# Appendix A. Photophoretic force on an opaque sphere in a free-molecular gas

A sphere that absorbs light on one side is warmer on that side. Gas molecules that leave the warmer side carry away more momentum than those that leave the colder side, and the difference in recoil is the photophoretic force. The derivation below obtains the local pressure and heat loss from the molecular fluxes at the surface, solves the conduction problem in the sphere, and integrates the pressure. It yields a closed formula for the force together with upper and lower bounds that fix the conditions under which the formula holds.

## A.1 Premises and conventions

The sphere has radius $a$ and is centred at the origin. The light travels in the $+z$ direction. The polar angle $\theta$ is measured from the $+z$ axis, and $\mu=\cos\theta$. The illuminated hemisphere is therefore $\mu<0$, and the dark hemisphere is $\mu>0$. The symbol $F$ denotes the $z$ component of the force that the gas exerts on the sphere, so that $F>0$ means a force directed away from the light source. The momentum of the light itself is counted separately in Section A.7. Temperatures are absolute, and $k_B$ is the Boltzmann constant.

**P1. Gas.** The gas is ideal and consists of one species of molecular mass $m$. Far from the sphere it is at rest and in equilibrium at pressure $p$ and temperature $T$, with number density $n=p/(k_BT)$. A population of molecules at temperature $T'$ has a mean internal energy $\zeta k_BT'/2$ per molecule, independent of the molecular velocity. The number $\zeta$ of active internal degrees of freedom is constant.

**P2. Free-molecular limit.** The mean free path $\lambda$ and the distance to the walls are both much larger than $a$. The calculation is made in the limit $\lambda/a\to\infty$, in which molecules leaving the sphere do not disturb those approaching it.

**P3. Surface scattering.** Every molecule that strikes the surface is re-emitted from the point of impact, and none accumulates. The re-emission is diffuse: the departing molecules have a half-space Maxwell distribution. Their translational and internal energies both correspond to the temperature

$$
T_r=T+b\,(T_s-T),\qquad 0<b\le 1, \tag{A1}
$$

where $T_s$ is the local surface temperature and the thermal accommodation coefficient $b$ is a constant.

**P4. Light.** The beam is parallel and uniform, with irradiance $I>0$, and is not absorbed by the gas. The sphere is opaque and black in the sense of ray optics: each ray that meets it is converted into heat at the point where it meets the surface.

**P5. Solid.** The sphere is homogeneous and isotropic, and it obeys Fourier's law with a constant thermal conductivity $k_p$. It is held at rest, does not rotate, and has reached a steady temperature distribution.

**P6. Thermal radiation.** The surroundings are at the gas temperature $T$. The net radiative loss per unit area is taken to be linear in the local temperature excess, $h_r(T_s-T)$, with a constant $h_r\ge 0$.

## A.2 Fluxes carried by the arriving molecules

A sphere is convex, so a molecule that leaves its surface on a straight path does not strike it again. Together with P2 this means that every molecule arriving at a surface element comes from the undisturbed gas. The arriving molecules therefore have the distribution

$$
f(\mathbf v)=n\left(\frac{\beta}{\pi}\right)^{3/2}e^{-\beta v^2},\qquad \beta=\frac{m}{2k_BT}, \tag{A2}
$$

restricted to velocities that point towards the surface. Let $v_n>0$ be the velocity component along the inward normal, and let $v_1$ and $v_2$ be the two tangential components. The number of molecules that arrive per unit area and time with velocities in $d^3v$ is $v_nf\,d^3v$.

The distribution is a product of three one-dimensional Gaussians. Each tangential factor $(\beta/\pi)^{1/2}e^{-\beta v_j^2}$ integrates to one, has zero mean, and gives a mean kinetic energy $k_BT/2$. The normal direction requires three half-range integrals:

$$
\int_0^\infty v\,e^{-\beta v^2}dv=\frac{1}{2\beta},\qquad
\int_0^\infty v^2e^{-\beta v^2}dv=\frac{\sqrt\pi}{4\beta^{3/2}},\qquad
\int_0^\infty v^3e^{-\beta v^2}dv=\frac{1}{2\beta^2}. \tag{A3}
$$

**Number.** The first integral gives the number of impacts per unit area and time,

$$
\Gamma=n\left(\frac{\beta}{\pi}\right)^{1/2}\frac{1}{2\beta}
=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{p}{\sqrt{2\pi mk_BT}}. \tag{A4}
$$

**Momentum.** Each molecule brings a normal momentum $mv_n$. By the second integral, the arriving molecules exert the pressure

$$
p_i=nm\left(\frac{\beta}{\pi}\right)^{1/2}\frac{\sqrt\pi}{4\beta^{3/2}}
=\frac{nm}{4\beta}=\frac{nk_BT}{2}=\frac p2. \tag{A5}
$$

They exert no shear stress, because $v_1$ and $v_2$ have zero mean at every value of $v_n$.

**Energy.** By the third integral, the kinetic energy of the normal motion is delivered at the rate

$$
\frac{nm}{2}\left(\frac{\beta}{\pi}\right)^{1/2}\frac{1}{2\beta^2}=\frac{m}{2\beta}\,\Gamma=k_BT\,\Gamma
$$

per unit area. The weight $v_n$ in the flux does not affect the tangential or the internal averages. The two tangential directions thus add $k_BT$ per molecule, and the internal degrees of freedom add $\zeta k_BT/2$. The total incident energy flux is

$$
E_i=\left(2+\frac{\zeta}{2}\right)k_BT\,\Gamma. \tag{A6}
$$

None of $\Gamma$, $p_i$ and $E_i$ depends on the position on the sphere or on the surface temperature.

## A.3 Local pressure and local heat loss

By P3 the departing molecules have a distribution of the form (A2), with temperature $T_r$, with some density parameter $n_r$, and with velocities that point away from the surface. Equations (A4) to (A6) apply to them after the replacements $n\to n_r$ and $T\to T_r$.

Since no molecules accumulate, the departing number flux equals $\Gamma$. Equation (A4) then gives $n_r\sqrt{T_r}=n\sqrt T$. The departing molecules carry outward momentum, so their recoil pushes the surface inward. By (A5) the recoil pressure is

$$
p_r=\frac{n_rk_BT_r}{2}=\frac{nk_B\sqrt{T\,T_r}}{2}=\frac p2\sqrt{\frac{T_r}{T}}. \tag{A7}
$$

The square root arises because the number of departing molecules is fixed by the arriving flux, while the mean momentum of each is proportional to $\sqrt{T_r}$. Diffuse emission is symmetric about the normal and produces no shear stress. The whole stress on a surface element is therefore the normal pressure

$$
p_i+p_r=\frac p2\,(1+s),\qquad
s=\sqrt{\frac{T_r}{T}}=\sqrt{1+\frac{b\,(T_s-T)}{T}}. \tag{A8}
$$

For $T_s=T$ this reduces to the equilibrium pressure $p$.

The departing energy flux is $E_r=(2+\zeta/2)k_BT_r\Gamma$. Subtracting (A6) and using (A1) gives the net heat that the gas removes per unit area:

$$
E_r-E_i=h_g\,(T_s-T),\qquad h_g=b\left(2+\frac\zeta2\right)k_B\Gamma. \tag{A9}
$$

The coefficient $b$ is thus the ratio of the energy actually removed to the energy that would be removed if the molecules left at the surface temperature. With the radiative loss of P6, the total loss per unit area is $h(T_s-T)$, where

$$
h=h_g+h_r>0. \tag{A10}
$$

## A.4 Temperature field in the sphere

### The boundary-value problem

A surface element $dA$ on the illuminated side presents the area $-\mu\,dA$ to the beam. By P4 the absorbed power per unit surface area is $-I\mu$ for $\mu<0$ and zero for $\mu>0$. Both cases are contained in

$$
q(\mu)=\frac I2\,\bigl(|\mu|-\mu\bigr). \tag{A11}
$$

Let $u$ be the temperature of the solid minus $T$, and let $u_s=T_s-T$ be its value on the surface. No heat is released in the interior, so in the steady state $u$ satisfies Laplace's equation. At the surface, the heat conducted inward per unit area is $k_p\,\partial u/\partial r$, and it equals the absorbed flux minus the loss. Hence

$$
\nabla^2u=0\quad(r<a),\qquad
k_p\frac{\partial u}{\partial r}+h\,u=q(\mu)\quad(r=a). \tag{A12}
$$

The solid is nowhere colder than the gas. To see this, note that a harmonic function takes its minimum on the boundary, and that $\partial u/\partial r\le0$ at the point of the minimum. The boundary condition at that point gives $hu\ge q\ge0$. It follows that

$$
u\ge0\quad\text{throughout the sphere},\qquad s\ge1\quad\text{on its surface}. \tag{A13}
$$

The same argument shows that the solution is unique. The difference of two solutions satisfies (A12) with $q=0$, and so does its negative. Both are therefore non-negative, and the difference vanishes. Because $q$ is symmetric about the $z$ axis, the unique solution has this symmetry too.

### Expansion in Legendre polynomials

The axially symmetric harmonic functions that are regular at the origin are combinations of $r^lP_l(\mu)$, where $P_l$ is the Legendre polynomial of degree $l$, normalised by $P_l(1)=1$. Write

$$
u=\sum_{l=0}^\infty A_l\left(\frac ra\right)^lP_l(\mu),\qquad
q=\sum_{l=0}^\infty q_lP_l(\mu),\qquad
q_l=\frac{2l+1}{2}\int_{-1}^1qP_l\,d\mu. \tag{A14}
$$

The last formula follows from the orthogonality of the $P_l$, whose squares integrate to $2/(2l+1)$ over $-1\le\mu\le1$. At $r=a$ the radial derivative multiplies the term of degree $l$ by $l/a$. The boundary condition therefore separates into one equation for each degree, $(lk_p/a+h)A_l=q_l$, with the solution

$$
A_l=\frac{a}{k_p}\,\frac{q_l}{l+\mathrm{Bi}},\qquad \mathrm{Bi}=\frac{ha}{k_p}. \tag{A15}
$$

The Biot number $\mathrm{Bi}$, defined here with the radius, compares the surface loss coefficient $h$ with the conductance per unit area $k_p/a$ of the solid. The statement that solid conduction dominates the surface losses means $\mathrm{Bi}\ll1$.

### Coefficients of the absorbed flux

The odd part of (A11) is $-I\mu/2$, which is a multiple of $P_1(\mu)=\mu$. Consequently

$$
q_1=-\frac I2,\qquad q_3=q_5=\dots=0. \tag{A16}
$$

The even part is $I|\mu|/2$. For even $l$ it gives $q_l=(2l+1)IJ_l/2$, with $J_l=\int_0^1\mu P_l\,d\mu$. To evaluate $J_l$, multiply Legendre's equation, $[(1-\mu^2)P_l']'=-l(l+1)P_l$, by $\mu$ and integrate from 0 to 1. Two integrations by parts give

$$
-l(l+1)J_l=-\int_0^1(1-\mu^2)P_l'\,d\mu=P_l(0)-2J_l .
$$

Since $l(l+1)-2=(l-1)(l+2)$, the even coefficients are

$$
q_l=-\frac{(2l+1)\,P_l(0)}{2(l-1)(l+2)}\,I\qquad(l\ \text{even}). \tag{A17}
$$

With $P_0(0)=1$ and $P_2(0)=-1/2$, the first two are $q_0=I/4$ and $q_2=5I/16$.

### Mean temperature and asymmetry

Inserting $q_0$ and $q_1$ into (A15) gives

$$
A_0=\frac{I}{4h},\qquad A_1=-\frac{Ia}{2k_p(1+\mathrm{Bi})}. \tag{A18}
$$

All $P_l$ with $l\ge1$ average to zero over the sphere, so $A_0$ is the mean excess temperature of the surface. Its value expresses the overall energy balance: the absorbed power $\pi a^2I$ equals the loss $4\pi a^2hA_0$. The conductivity does not appear in $A_0$, because conduction redistributes heat within the sphere without removing any.

By (A16), the term $A_1\mu$ is the entire odd part of the surface temperature. The even terms cancel between two points that are mirror images in the equatorial plane, which leaves

$$
u_s(-\mu)-u_s(\mu)=-2A_1\mu=\frac{Ia\,\mu}{k_p(1+\mathrm{Bi})}. \tag{A19}
$$

For $\mu>0$ the right side is positive. Each point of the illuminated hemisphere is thus warmer than its mirror image on the dark hemisphere. The difference between the two poles is $Ia/[k_p(1+\mathrm{Bi})]$.

### A bound on the temperature variation

The Legendre polynomials satisfy $|P_l(\mu)|\le1$ on $-1\le\mu\le1$, so the departure of $u_s$ from its mean is at most the sum of the $|A_l|$ with $l\ge1$. Equation (A18) gives $|A_1|\le Ia/(2k_p)$. For even $l\ge2$, use $|P_l(0)|\le1$ and $l+\mathrm{Bi}>l$ in (A15) and (A17), together with the partial fractions

$$
\frac{2l+1}{(l-1)(l+2)}=\frac1{l-1}+\frac1{l+2}.
$$

The result is

$$
|A_l|\le\frac{Ia}{2k_p}\left[\frac{1}{l(l-1)}+\frac{1}{l(l+2)}\right].
$$

Summed over $l=2,4,6,\dots$, the first term in the bracket gives the alternating harmonic series $1-\tfrac12+\tfrac13-\dots=\ln2$. The second term gives a telescoping series with sum $1/4$. The series for $u_s$ therefore converges uniformly, and

$$
|u_s-A_0|\le\left(\frac58+\frac{\ln2}{2}\right)\frac{Ia}{k_p}<\frac{Ia}{k_p}=4\,\mathrm{Bi}\,A_0. \tag{A20}
$$

The numerical factor in parentheses is 0.972, and the last equality follows from the definitions of $\mathrm{Bi}$ and $A_0$.

## A.5 The force integral

The pressure (A8) acts along the inward normal, whose $z$ component is $-\mu$. The transverse components of the force vanish by axial symmetry. A ring of the surface between $\mu$ and $\mu+d\mu$ has the area $2\pi a^2d\mu$, so

$$
F=-2\pi a^2\int_{-1}^1\frac p2\,\bigl[1+s(\mu)\bigr]\,\mu\,d\mu
=-\pi a^2p\int_{-1}^1\mu\,s(\mu)\,d\mu. \tag{A21}
$$

The constant term, which is the pressure of the arriving molecules, has integrated to zero. The force is thus due entirely to the recoil of the departing molecules.

Substituting $\mu\to-\mu$ on the illuminated hemisphere pairs each ring with its mirror image:

$$
F=\pi a^2p\int_0^1\mu\,\bigl[s(-\mu)-s(\mu)\bigr]\,d\mu. \tag{A22}
$$

The difference of two square roots equals the difference of their squares divided by their sum. By (A8), $s^2=1+bu_s/T$, and the difference of the squares follows from (A19):

$$
s(-\mu)-s(\mu)=\frac bT\,\frac{u_s(-\mu)-u_s(\mu)}{s(-\mu)+s(\mu)}
=\frac{b\,Ia}{k_pT(1+\mathrm{Bi})}\,\frac{\mu}{s(-\mu)+s(\mu)}. \tag{A23}
$$

Inserting this into (A22) gives

$$
F=\frac{F_0\,G}{1+\mathrm{Bi}},\qquad
F_0=\frac{\pi b\,a^3p\,I}{6k_pT},\qquad
G=\int_0^1 3\mu^2\,\frac{2}{s(-\mu)+s(\mu)}\,d\mu. \tag{A24}
$$

No expansion in the temperature differences has been made, so (A24) holds for every irradiance and Biot number at which P1 to P6 hold.

The weight $3\mu^2$ integrates to one over $0\le\mu\le1$. The factor $G$ is therefore a weighted mean of $2/[s(-\mu)+s(\mu)]$. By (A13) this quantity is positive and does not exceed one. Hence $0<G\le1$ and

$$
0<F\le\frac{F_0}{1+\mathrm{Bi}}<F_0. \tag{A25}
$$

Under the stated premises the force points away from the light source, and $F_0$ is an upper bound on its magnitude.

## A.6 Dominant solid conduction and small temperature differences

The factor $G$ is controlled by the heating of the departing molecules. Define

$$
\tau=\frac{bA_0}{T}=\frac{bI}{4hT}, \tag{A26}
$$

which by (A1) is the surface average of $(T_r-T)/T$. Multiplying (A20) by $b/T$ shows that, at every point of the surface,

$$
1+\tau(1-4\,\mathrm{Bi})\le s^2\le1+\tau(1+4\,\mathrm{Bi}).
$$

For $\mathrm{Bi}\le1/4$ the left side is at least one, and square roots and reciprocals may be taken throughout. A weighted mean lies between any lower and upper bounds of the quantity averaged. Applying this to $G$ in (A24) gives

$$
\frac{1}{(1+\mathrm{Bi})\sqrt{1+\tau(1+4\,\mathrm{Bi})}}
\le\frac{F}{F_0}\le
\frac{1}{(1+\mathrm{Bi})\sqrt{1+\tau(1-4\,\mathrm{Bi})}}. \tag{A27}
$$

When $\mathrm{Bi}\to0$ at fixed $\tau$, the two bounds coincide and $F/F_0\to(1+\tau)^{-1/2}$. Dominant solid conduction thus leaves a correction from the mean heating of the sphere, and a separate condition on $\tau$ is needed to remove it.

The bounds (A27) are plotted against $\tau$ for $\mathrm{Bi}$ = 0.2, a value large enough to separate them, together with the full result (A24) that lies between them and the limit $(1+\tau)^{-1/2}$ for $\mathrm{Bi}\to0$. At small $\tau$ the bounds close on $F/F_0=1/(1+\mathrm{Bi})$ = 0.833, and at large $\tau$ all four curves fall as $\tau^{-1/2}$. The force approaches $F_0$ only when $\mathrm{Bi}$ and $\tau$ are both small.

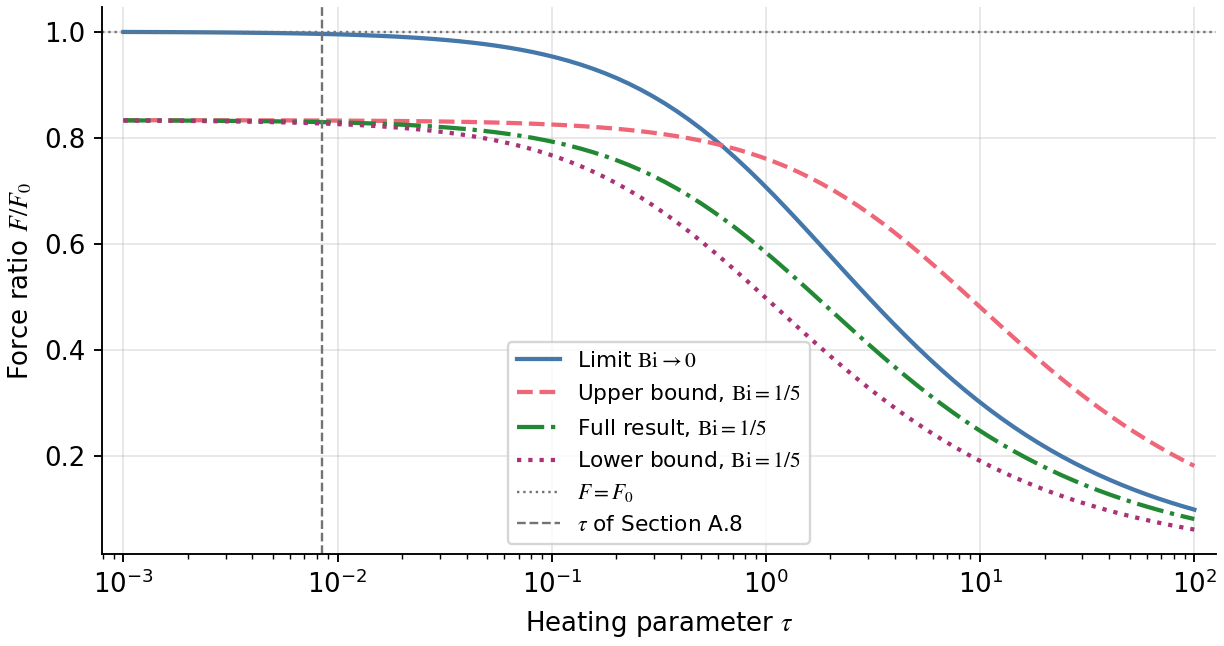

A simple bound on the total correction follows from the left side of (A27). For non-negative $x$ and $y$, convexity gives $(1+x)^{-1}\ge1-x$ and $(1+y)^{-1/2}\ge1-y/2$. For two numbers $X$ and $Y$ between zero and one, $1-XY\le(1-X)+(1-Y)$, because the right side exceeds the left by $(1-X)(1-Y)$. Take $X=(1+x)^{-1}$ and $Y=(1+y)^{-1/2}$, with $x=\mathrm{Bi}$ and $y=\tau(1+4\,\mathrm{Bi})$. Together with (A25) this gives

$$
0<1-\frac{F}{F_0}\le\mathrm{Bi}+\frac\tau2\,(1+4\,\mathrm{Bi}). \tag{A28}
$$

When both $\mathrm{Bi}$ and $\tau$ are small, the force is therefore

$$
\boxed{\,F\simeq F_0=\frac{\pi\,b\,a^3\,p\,I}{6\,k_p\,T}\,}\qquad\text{directed away from the light source.} \tag{A29}
$$

Its range of validity consists of the premises P1 to P6 and the two conditions

$$
\frac{ha}{k_p}\ll1,\qquad\frac{bI}{4hT}\ll1. \tag{A30}
$$

Within those premises, (A28) bounds the error of (A29) as a fraction of $F_0$.

## A.7 Consequences

**Dependence on the gas.** The molecular mass $m$ and the number $\zeta$ do not appear in $F_0$. The mass cancels because the impact rate (A4) at given $p$ and $T$ varies as $m^{-1/2}$, while the mean momentum of a departing molecule varies as $m^{1/2}$. At given $p$ and $T$, the identity of the gas affects $F_0$ through $b$ alone. Both $m$ and $\zeta$ enter the conditions (A30) through $h_g$.

**A sufficient condition for small heating.** Equations (A6) and (A9) give $h_gT=bE_i$. Since $h\ge h_g$, it follows that

$$
\tau\le\frac{I}{4E_i}=\frac{\pi a^2I}{4\pi a^2E_i}. \tag{A31}
$$

The second condition in (A30) is thus met, whatever the value of $b$, if the absorbed light power is small compared with the energy that the arriving molecules bring to the sphere per unit time.

**Comparison with the weight.** The force $F_0$ is proportional to the volume of the sphere. Two powers of $a$ come from the surface area, and the third comes from the temperature difference (A19). For a sphere of mass density $\rho$ under gravitational acceleration $g$, the weight is $W=4\pi a^3\rho g/3$, and the ratio

$$
\frac{F_0}{W}=\frac{b\,p\,I}{8\,k_pT\rho g} \tag{A32}
$$

is independent of the radius.

**Comparison with the force of the beam.** Light of energy $E$ carries momentum $E/c$, where $c$ is the speed of light. By P4 the sphere absorbs the power $\pi a^2I$, so the beam exerts a force $F_L=\pi a^2I/c$ in the same direction as $F$. The ratio

$$
\frac{F_0}{F_L}=\frac{b\,a\,p\,c}{6\,k_pT}=\frac{p}{p_*},\qquad p_*=\frac{6\,k_pT}{b\,a\,c}, \tag{A33}
$$

is independent of the irradiance. The photophoretic force $F_0$ is the larger of the two at pressures above $p_*$.

## A.8 Numerical illustration

Consider a sphere of diameter 1 µm in hydrogen at $p$ = 20 Pa and $T$ = 300 K. The molecular mass is $m$ = 2.016 amu. A green laser beam of wavelength 532 nm illuminates the sphere with $I$ = 1000 W/m².

The sphere is a model of a carbon-black-filled polymer particle. It is assumed to be black in the sense of P4 at this wavelength, so the wavelength does not enter the calculation. Its assumed conductivity is $k_p$ = 0.25 W/(m K), and its assumed density is $\rho$ = 1100 kg/m³. The assumed accommodation coefficient is $b$ = 0.3. The molecules are assumed to have $\zeta$ = 2 active rotational degrees of freedom and a hard-sphere diameter $d$ = 0.3 nm.

The coefficient $h_r$ of P6 is set equal to the slope of the grey-body law $\varepsilon\sigma(T_s^4-T^4)$ at $T_s=T$. This gives $h_r=4\varepsilon\sigma T^3$, where $\sigma$ is the Stefan–Boltzmann constant and the assumed effective emissivity is $\varepsilon$ = 0.5. All the results below belong to this model and its assumed parameters.

The hard-sphere mean free path, $\lambda=k_BT/(\sqrt2\,\pi d^2p)$, is 0.518 mm. The ratio $\lambda/a$ is 1040, which is large, as P2 requires. The thermal quantities are as follows.

| Quantity | Equation | Value |
|---|---|---|
| Impact rate $\Gamma$ | (A4) | 2.14 × 10²⁴ m⁻² s⁻¹ |
| Gas loss coefficient $h_g$ | (A9) | 26.6 W/(m² K) |
| Radiative loss coefficient $h_r$ | P6 | 3.06 W/(m² K) |
| Total loss coefficient $h$ | (A10) | 29.7 W/(m² K) |
| Biot number $\mathrm{Bi}$ | (A15) | 5.94 × 10⁻⁵ |
| Mean temperature excess $A_0$ | (A18) | 8.42 K |
| Temperature difference between the poles | (A19) | 0.00200 K |
| Heating parameter $\tau$ | (A26) | 0.00842 |

Both conditions (A30) are met. The mean temperature excess is more than a thousand times the difference between the poles, and the term in $\tau$ dominates the bound (A28).

Equation (A29) gives $F_0$ = 5.24 × 10⁻¹⁸ N. By (A28), the force of the full model lies below this value by at most 0.427 %. The bounds (A27) confine $F/F_0$ to the interval from 0.9957557 to 0.9957577. Direct numerical integration of (A21), with the temperature series (A14) carried to $l=20$, gives $F/F_0$ = 0.9957567, which lies inside this interval.

The weight of the sphere is 5.65 × 10⁻¹⁵ N, so $F_0/W$ = 9.27 × 10⁻⁴. The beam exerts the force $F_L$ = 2.62 × 10⁻¹⁸ N. The pressure $p_*$ is 10.0 Pa, and at the given pressure $F_0/F_L$ = 2.00. The gas therefore pushes the model sphere away from the laser more strongly than the beam itself does, with a photophoretic force $F$ = 5.21 × 10⁻¹⁸ N.